## Via filling limit with perfect background suppression

The depth to which a cylindrical via fills without a void is set by a race: its floor must reach the mouth before its side wall closes. Both surfaces speed up as their accelerator coverage rises, and both reach a top speed at one monolayer.

### Premises and conventions

The via has initial radius $R$ and depth $H$. At time $t$ the open part is a cylinder of radius $r(t)$, and its floor has risen by $y(t)$, with $r(0)=R$ and $y(0)=0$. The coverage $\theta$ is the fraction of an accelerator monolayer, so $\theta=1$ denotes a full monolayer. The premises are:

1. **Growth law.** The surface advances along its normal at speed $V=v_1\theta$ for $\theta\le 1$, and at $V=v_1$ once one monolayer is reached. The speed vanishes at $\theta=0$; this is perfect background suppression. The constant $v_1$ is the same everywhere in the via.
2. **Initial state.** Floor and wall carry the same coverage $q$, with $0<q<1$.
3. **Conservation.** Below one monolayer, accelerator stays on the advancing surface. It is neither incorporated into the metal nor exchanged with the electrolyte. Accelerator in excess of a monolayer does not raise the speed.
4. **Flat floor.** The floor stays flat, and its accelerator is spread evenly over it. Accelerator on wall strips covered by the rising floor passes to the floor. Accelerator at the floor's rim stays on the floor as the wall moves inward.
5. **Straight wall.** The wall moves radially and uniformly up to the original plane of the mouth, without transport of accelerator along its height.
6. **Filling criterion.** The via counts as void-free if the floor reaches the original plane of the mouth no later than the wall closes. Metal above that plane is not counted.

Lengths are measured in units of $R$ and times in units of $R/v_1$:

$$
\rho=\frac rR,\qquad \eta=\frac yR,\qquad \tau=\frac{v_1t}{R}.
$$

### Motion of the wall

A wall strip of height $dz$ has area $2\pi r\,dz$. Its height does not change, so conservation of its accelerator gives

$$
2\pi r\,\theta_w\,dz=2\pi R\,q\,dz
\quad\Longrightarrow\quad
\theta_w=\frac{q}{\rho}.
$$

This coverage reaches one at $\rho=q$. From then on the shrinking perimeter keeps the wall saturated, whether excess accelerator is retained or discarded. The wall therefore obeys

$$
\frac{d\rho}{d\tau}=
\begin{cases}
-q/\rho, & q<\rho\le1,\\
-1, & 0<\rho\le q.
\end{cases}
$$

In the first range, separation of variables gives

$$
\tau=\int_\rho^1\frac{\rho'}{q}\,d\rho'=\frac{1-\rho^2}{2q}.
$$

The second range takes a further time $q$. The closure time is thus

$$
\tau_c=\frac{1-q^2}{2q}+q=\frac{1}{2q}+\frac q2 .
$$

### Accelerator balance on the floor

Let $\Gamma$ be the amount of accelerator per unit area in a monolayer. The floor holds $\Gamma\pi r^2\theta_f$. When it rises by $dy$, it covers a wall strip of area $2\pi r\,dy$ and takes up its accelerator. While floor and wall are unsaturated,

$$
d\left(\Gamma\pi r^2\theta_f\right)
=\Gamma\,2\pi r\,\theta_w\,dy
=\Gamma\,2\pi Rq\,dy .
$$

The initial amount is $\Gamma\pi R^2q$. Integration and division by $\Gamma\pi r^2$ give

$$
\theta_f=\frac{q(1+2\eta)}{\rho^2}.
$$

The numerator grows by collection from the wall, and the denominator falls because the floor area shrinks.

### Stage 1: floor and wall both unsaturated

Here $d\eta/d\tau=\theta_f$ and $d\rho/d\tau=-q/\rho$. Their quotient eliminates time:

$$
\frac{d\eta}{d\rho}
=-\frac{q(1+2\eta)/\rho^2}{q/\rho}
=-\frac{1+2\eta}{\rho}.
$$

Separation of variables yields

$$
\frac{d(1+2\eta)}{1+2\eta}=-2\,\frac{d\rho}{\rho}.
$$

With $\eta=0$ at $\rho=1$, the solution is

$$
1+2\eta=\rho^{-2},
\qquad
\eta=\frac12\left(\rho^{-2}-1\right),
\qquad
\theta_f=\frac{q}{\rho^4}.
$$

The floor reaches one monolayer at $\rho_1=q^{1/4}$. Since $0<q<1$, we have $q<q^{1/4}<1$, so the floor saturates before the wall does. This confirms that the unsaturated wall law applies throughout stage 1. The floor's rise in this stage is

$$
\Delta\eta_1=\frac12\left(q^{-1/2}-1\right),
$$

and its duration follows from the wall's motion as $\Delta\tau_1=(1-q^{1/2})/(2q)$.

### Stage 2: floor saturated, wall unsaturated

After $\rho_1$ the floor continues to collect accelerator while its area shrinks. If the excess is retained, the amount per unit area continues to rise. If it is discarded, the shrinking area still prevents the coverage from falling below one. In either case $d\eta/d\tau=1$.

The wall still obeys $d\rho/d\tau=-q/\rho$ until $\rho=q$. Hence $d\eta/d\rho=-\rho/q$, and

$$
\Delta\eta_2=\int_q^{q^{1/4}}\frac{\rho}{q}\,d\rho
=\frac{q^{1/2}-q^2}{2q}
=\frac12\left(q^{-1/2}-q\right).
$$

Because the floor moves at unit speed in these variables, the duration $\Delta\tau_2$ equals $\Delta\eta_2$.

### Stage 3: floor and wall both saturated

From $\rho=q$ to $\rho=0$, both surfaces move at speed $v_1$. The floor therefore rises by the distance the wall still has to travel:

$$
\Delta\eta_3=\Delta\tau_3=q.
$$

### The maximum depth

The total rise up to closure is

$$
\frac hR
=\frac12\left(q^{-1/2}-1\right)
+\frac12\left(q^{-1/2}-q\right)+q .
$$

Collecting terms gives

$$
\boxed{\,h=R\left(q^{-1/2}-\frac12+\frac q2\right)\,}
$$

The floor's motion before it reaches the mouth does not depend on $H$, because the wall coverage is uniform along the height. The floor also rises monotonically. A via with $H<h$ therefore fills before its wall closes. At $H=h$ the two events coincide, and for $H>h$ the wall closes first. Under the stated criterion, $h$ is the maximum void-free depth.

### Consequences

**The speed constant cancels.** Both surfaces have speeds proportional to $v_1$. Changing it alters the closure time $R\tau_c/v_1$ but leaves $h$ unchanged.

**Saturation makes the depth finite.** If neither surface had a cap, the stage 1 solution would continue towards $\rho=0$, where $\eta=(\rho^{-2}-1)/2$ diverges. With a cap on the floor but none on the wall, the stage 2 integral would extend to $\rho=0$ and give $h/R=q^{-1/2}-1/2$. The remaining term $q/2$ comes from the cap on the wall, which delays closure.

**A lower initial coverage permits a deeper via.** Differentiation gives

$$
\frac{dh}{dq}=-\frac R2\left(q^{-3/2}-1\right)<0
\qquad(0<q<1).
$$

As $q\to1$, the depth tends to $R$: floor and wall then move at equal speeds from the start. As $q\to0$, the ratio of $h/R$ to $q^{-1/2}$ tends to one, and so does the ratio of $\tau_c$ to $1/(2q)$. Hence

$$
\frac{\tau_c}{(h/R)^2}\to\frac12 .
$$

In this limit, at fixed $R$ and $v_1$, the closure time grows as the square of the maximum depth.

Initial coverage $q$ is varied in the plot of the maximum depth $h/R$, a ratio that depends on neither $R$ nor $v_1$. The full result falls steadily to one at $q=1$. It approaches the limiting form $q^{-1/2}$ at low coverage, lies below it at intermediate coverage and meets it again at $q=1$.

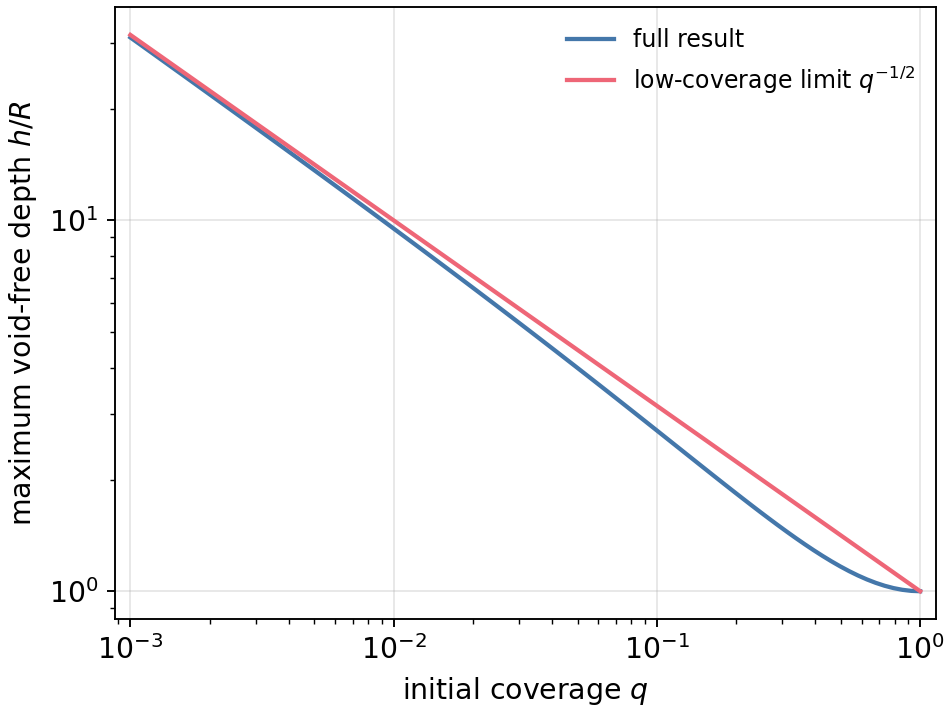

### Numerical illustration

Consider a model copper via of diameter 100 nm with initial coverage $q=$ 0.02 on floor and wall. Its radius is 50 nm, and its background growth speed is zero by premise 1. The three stages contribute as follows.

| Stage | Wall radius at the end (nm) | Floor rise (nm) | Duration in units of $R/v_1$ |
|---|---:|---:|---:|
| 1: both unsaturated | 18.8 | 152 | 21.5 |
| 2: floor saturated | 1 | 176 | 3.53 |
| 3: both saturated | 0 | 1 | 0.0200 |

The sum of the rises is the maximum void-free depth $h$, which evaluates to **329 nm**. The corresponding ratio of depth to diameter is 3.29. The wall closes after 25.0 units of $R/v_1$. Stage 1 takes a fraction 0.858 of this time and supplies a fraction 0.461 of the floor's rise.